# Finite total evaporation from a substrate buried by growth

**Premises.** A semi-infinite crystal has the uniform dopant concentration $C_s$ at time $t=0$. From then on undoped material of the same crystal grows on it at the constant rate $v>0$. The dopant diffuses with one constant diffusivity $D$ in substrate and cap. It leaves the surface at the rate $hC$ per unit area, where $C$ is the concentration in the solid just below the surface and $h>0$ is a constant velocity. No evaporated atom returns, no dopant collects in a separate surface layer, and no electric field acts on the dopant.

**Claim.** The dose evaporated per unit area during unlimited growth is

$$Q_{ev}=\frac{h\,C_s\,D}{v\,(v+h)} .$$

The comments below derive this, beginning with the transport equation, and then show how soon the dose is reached and which atoms supply it.

## Comment 1: where the convective term comes from

Let $y$ be a coordinate fixed in the crystal, positive into the substrate, with the original surface at $y=0$. The growing surface is at $y=-vt$. In this frame the lattice is at rest, so Fick's second law reads $\partial_t C=D\,\partial_y^2C$.

Let $x=y+vt$ be the depth below the moving surface. At fixed $y$, $x$ increases at the rate $v$. The chain rule turns the time derivative at fixed $y$ into $\partial_tC+v\,\partial_xC$ at fixed $x$. Hence

$$\partial_t C=D\,\partial_x^2C-v\,\partial_xC,\qquad x>0,\qquad C(x,0)=C_s. \tag{1}$$

The sign says that growth carries each lattice plane away from the surface. The flux toward larger $x$, measured relative to the surface, is $J=-D\,\partial_xC+vC$.

## Comment 2: why the boundary condition contains $v+h$

Count the dopant between the moving surface and a fixed plane $y=L$ in the crystal. By Leibniz's rule and Fick's law,

$$\frac{d}{dt}\int_{-vt}^{L}C\,dy=v\,C\big|_{surf}+D\,\partial_yC\big|_{L}-D\,\partial_yC\big|_{surf}.$$

The first term appears because the lower limit moves. The second is the diffusive supply through the plane $L$. The grown material brings no dopant, so the remaining terms must equal the evaporation loss:

$$v\,C-D\,\partial_xC=-h\,C\quad\text{at }x=0 .$$

Therefore

$$D\,\partial_xC(0,t)=(v+h)\,C(0,t). \tag{2}$$

Diffusion toward the surface has two tasks: it supplies the evaporating atoms, $hC$, and it dopes the newly added solid to the surface concentration, $vC$.

Dropping $v$ from (2) violates this balance. For $h=0$ the condition would become $\partial_xC=0$, and $C=C_s$ everywhere would solve (1) for all times. A cap grown without any dopant supply would then contain dopant at the full substrate concentration, although no dopant had been lost from the substrate.

## Comment 3: the concentration stays non-negative

The convergence proof below needs $C\ge 0$. Take the bounded solution that tends to $C_s$ at great depth during any finite time interval. Suppose it became negative. Its negative minimum over that interval would be attained, and by the weak maximum principle for (1) it would be attained at $t=0$ or at $x=0$. The first is impossible because $C_s>0$. At the surface a minimum requires $\partial_xC\ge0$, whereas (2) gives $\partial_xC<0$ for negative $C$. This contradiction proves $C\ge0$.

## Comment 4: a weighted dopant count

The plain integral of $C$ over the half-space is infinite. A weight $e^{-ax}$ with $a>0$ makes it finite. Define

$$I_a(t)=\int_0^\infty e^{-ax}\,C(x,t)\,dx .$$

Differentiate for $t>0$ and insert (1). Two integrations by parts on the diffusion term and one on the convection term give

$$\int_0^\infty e^{-ax}D\,\partial_x^2C\,dx=-D\,\partial_xC(0,t)-aD\,C(0,t)+a^2D\,I_a,$$

$$-\int_0^\infty e^{-ax}v\,\partial_xC\,dx=v\,C(0,t)-av\,I_a .$$

The contributions from infinity vanish because $C$ and its gradient are bounded there and the weight decays. By (2), $-D\,\partial_xC+vC=-hC$ at the surface. The sum is

$$\frac{dI_a}{dt}=-(h+aD)\,C(0,t)-a\,(v-aD)\,I_a . \tag{3}$$

Two choices of $a$ now do all the work.

## Comment 5: the choice that isolates the surface

For $a=v/D$ the last term of (3) vanishes. Write $E(t)$ for this integral:

$$E(t)=\int_0^\infty e^{-vx/D}\,C(x,t)\,dx,\qquad \frac{dE}{dt}=-(v+h)\,C(0,t). \tag{4}$$

The dose evaporated up to time $t$ is $Q(t)=h\int_0^tC(0,t')\,dt'$. Integrating (4) from zero to $t$ gives

$$Q(t)=\frac{h}{v+h}\,\big[E(0)-E(t)\big],\qquad E(0)=C_s\int_0^\infty e^{-vx/D}\,dx=\frac{C_sD}{v}. \tag{5}$$

This holds at every finite time. The claimed result follows if $E(t)$ tends to zero.

## Comment 6: why nothing is left in $E$

Take $a=v/(2D)$ in (3) and write $F(t)$ for the corresponding integral. Then $aD=v/2$ and $a(v-aD)=v^2/(4D)$, so

$$\frac{dF}{dt}=-\left(h+\frac v2\right)C(0,t)-\frac{v^2}{4D}\,F\le-\frac{v^2}{4D}\,F .$$

The inequality uses $C(0,t)\ge0$. Since $F(0)=2DC_s/v$, integration yields

$$F(t)\le\frac{2DC_s}{v}\,e^{-v^2t/(4D)} .$$

The weight in $E$ is nowhere larger than the weight in $F$, and $C\ge0$. Hence $0\le E(t)\le F(t)$, and $E(t)\to0$. Equation (5) becomes

$$Q_{ev}=\frac{h}{v+h}\,\frac{C_sD}{v}=\frac{h\,C_s\,D}{v\,(v+h)} . \tag{6}$$

This completes the proof under the stated premises.

## Comment 7: how much growth counts as unlimited

The same bound measures what remains to be evaporated. From (5) and (6), $Q_{ev}-Q(t)=hE(t)/(v+h)$. With the bound on $E$ and the cap thickness $z=vt$,

$$\frac{Q_{ev}-Q(t)}{Q_{ev}}\le 2\,e^{-vz/(4D)} . \tag{7}$$

A remaining fraction no larger than $\varepsilon$ is therefore guaranteed once

$$z\ge z_\varepsilon=\frac{4D}{v}\,\ln\frac{2}{\varepsilon} . \tag{8}$$

This thickness does not contain $h$. It is a sufficient thickness, since (7) is an upper bound.

## Comment 8: which atoms evaporate

The steps leading to (5) and the decay of $E$ also hold for a bounded, non-negative initial profile $C_i(x)$ that tends to a constant at depth. The initial value $E(0)$ then becomes an integral over $C_i$, and the total dose is

$$Q_{ev}=\int_0^\infty P(x)\,C_i(x)\,dx,\qquad P(x)=\frac{h}{v+h}\,e^{-vx/D} .$$

Thus $P(x)$ is the fraction of atoms initially at depth $x$ that eventually evaporate. The factor $h/(v+h)$ is this fraction for atoms starting at the surface. The exponential accounts for the additional depth from which an atom must diffuse back against burial.

For a uniform substrate, the initial depths of the evaporated atoms have a density proportional to $e^{-vx/D}$. Their mean initial depth is $D/v$. Equation (6) is consequently the dopant content of a layer of thickness $D/v$, multiplied by the fraction $h/(v+h)$.

## Comment 9: an independent route by Laplace transform

Let $\tilde C(x,s)=\int_0^\infty e^{-st}C(x,t)\,dt$ with $s>0$. Equation (1) becomes

$$D\,\tilde C''-v\,\tilde C'-s\,\tilde C=-C_s .$$

The constant $C_s/s$ is a particular solution. A homogeneous solution $e^{-\lambda x}$ requires $D\lambda^2+v\lambda-s=0$. Boundedness at depth selects the positive root

$$D\lambda=q-\frac v2,\qquad q=\sqrt{\frac{v^2}{4}+Ds} .$$

Write $\tilde C=C_s/s+A\,e^{-\lambda x}$. Condition (2) gives $-D\lambda A=(v+h)(C_s/s+A)$, so

$$\tilde C(x,s)=\frac{C_s}{s}\left[1-\frac{v+h}{v+h+D\lambda}\,e^{-\lambda x}\right]. \tag{9}$$

At the surface the bracket equals $D\lambda/(v+h+D\lambda)$. Since $Ds=(q-v/2)(q+v/2)$, the factor $q-v/2$ cancels:

$$\tilde C(0,s)=\frac{C_sD}{(q+v/2)\,(q+v/2+h)} . \tag{10}$$

As $s\to0$, $q\to v/2$. Because $C(0,t)\ge0$, monotone convergence permits the limit to be taken inside the time integral:

$$\int_0^\infty C(0,t)\,dt=\frac{C_sD}{v(v+h)} .$$

Multiplication by $h$ reproduces (6).

## Comment 10: the discarded exponential in the short derivation

A shorter derivation uses the time-integrated profile $M(x)=\int_0^\infty C(x,t)\,dt$. Integrating (1) over time, with $C$ falling from $C_s$ to zero at each fixed $x$, gives $DM''-vM'=-C_s$. Its general solution is

$$M(x)=A+B\,e^{vx/D}+\frac{C_sx}{v} .$$

Condition (2) supplies one relation for two constants. The missing information comes from (9). For small $s$, $\lambda=s/v+O(s^2)$, and expansion of the bracket gives

$$M(x)=\lim_{s\to0}\tilde C(x,s)=\frac{C_sx}{v}+\frac{C_sD}{v(v+h)} .$$

Hence $B=0$. The linear term is $C_s$ times the burial time $x/v$ needed for the original surface to reach depth $x$. The constant term is the surface exposure that determines the evaporated dose.

## Comment 11: the surface concentration in time

Partial fractions turn (10) into

$$\tilde C(0,s)=\frac{C_sD}{h}\left[\frac1{q+v/2}-\frac1{q+v/2+h}\right].$$

The function $1/\sqrt{\pi t}-b\,e^{b^2t}\,\mathrm{erfc}(b\sqrt t)$ has the transform $1/(\sqrt s+b)$. A shift of $s$ by $v^2/(4D)$ multiplies the time function by $e^{-v^2t/(4D)}$. With $b=v/(2\sqrt D)$ in the first term and $b=(h+v/2)/\sqrt D$ in the second, the inverse square roots cancel and

$$\frac{C(0,t)}{C_s}=\frac1h\left[\left(h+\frac v2\right)e^{h(h+v)t/D}\,\mathrm{erfc}\!\left(\Big(h+\frac v2\Big)\sqrt{\frac tD}\right)-\frac v2\,\mathrm{erfc}\!\left(\frac v2\sqrt{\frac tD}\right)\right]. \tag{11}$$

At $t=0$ both complementary error functions equal one, and the right side equals one as required. Numerical integration of (11) over time gives the dose (6) for the parameters used below.

## Comment 12: limits and sensitivity to growth rate

For $h\to\infty$ at fixed $v$, the dose tends to $C_sD/v$. It stays finite because the surface can then remove just what diffusion returns to it. For $h\to0$, the leading term is $hC_sD/v^2$, which vanishes with $h$.

For $v=0$, equation (10) has $q=\sqrt{Ds}$ and diverges as $s\to0$. The total dose from an unburied semi-infinite substrate is therefore infinite. Burial makes it finite.

At fixed $D$, $h$ and $C_s$,

$$-\frac{d\ln Q_{ev}}{d\ln v}=1+\frac{v}{v+h} .$$

The exponent lies between 1 and 2. It approaches 1 when $h/v\to\infty$ and 2 when $h/v\to0$.

This change of exponent appears as a change of slope when the dose (6), in units of $C_sD/h$, is plotted against $v/h$ at fixed $D$, $h$ and $C_s$, together with its two limiting forms. The full result follows $C_sD/v$ for slow growth and $hC_sD/v^2$ for fast growth. The limiting forms cross at $v=h$, where the full dose is half their common value.

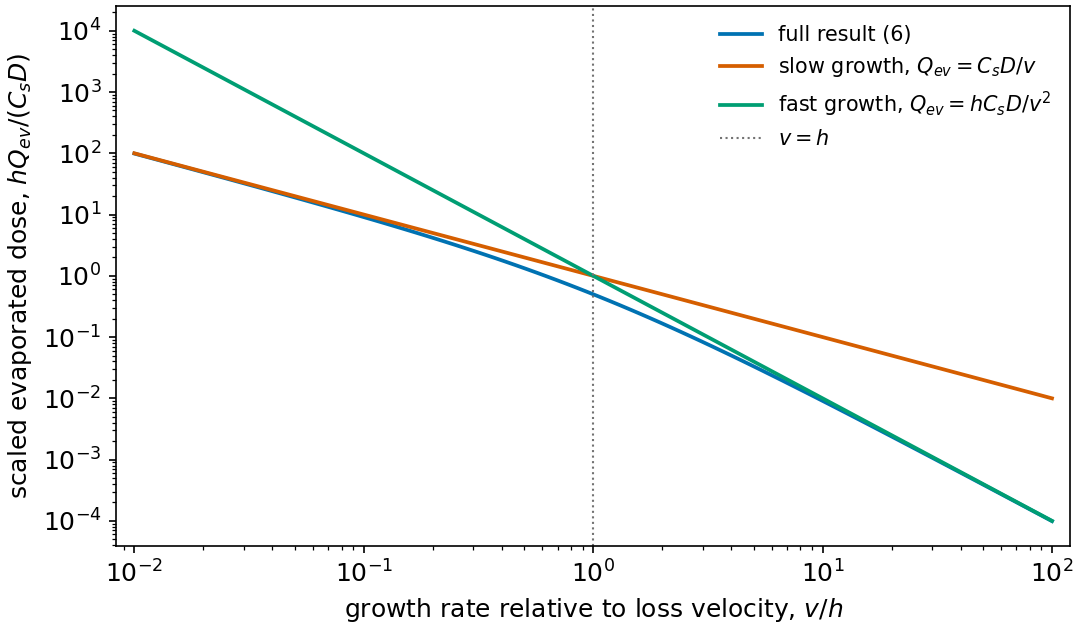

## Numerical illustration: an arsenic-doped silicon model

Consider a model silicon substrate containing 2 × 10¹⁹ cm⁻³ of arsenic. An undoped cap grows at 0.5 µm per minute and 1100 °C. The assumed diffusivity is 10⁻¹³ cm²/s, and the assumed surface-loss velocity is 10⁻⁶ cm/s. Both are constants at the growth temperature.

The growth rate is $v=$ 8.33 × 10⁻⁷ cm/s. The two factors in (6) are

- the mean initial depth of the evaporated atoms, $D/v=$ 1.20 nm;
- the fraction of surface atoms that evaporate, $h/(v+h)=$ 0.545.

As a check on the continuum premise, take an assumed spacing of 0.14 nm between lattice planes of the model crystal. The length $D/v$ then spans 8.6 such spacings.

Equation (6) gives

$$Q_{ev}=\frac{h\,C_s\,D}{v(v+h)}=$$

**1.31 × 10¹² cm⁻²**.

This equals the arsenic content of a substrate layer 0.655 nm thick. For a remaining fraction no larger than $\varepsilon=$ 0.01, equation (8) gives a sufficient cap thickness of 25.4 nm, grown in 3.05 s. This is less than the thickness grown in one minute. The dose and the thickness are results of the model with its assumed $D$ and $h$.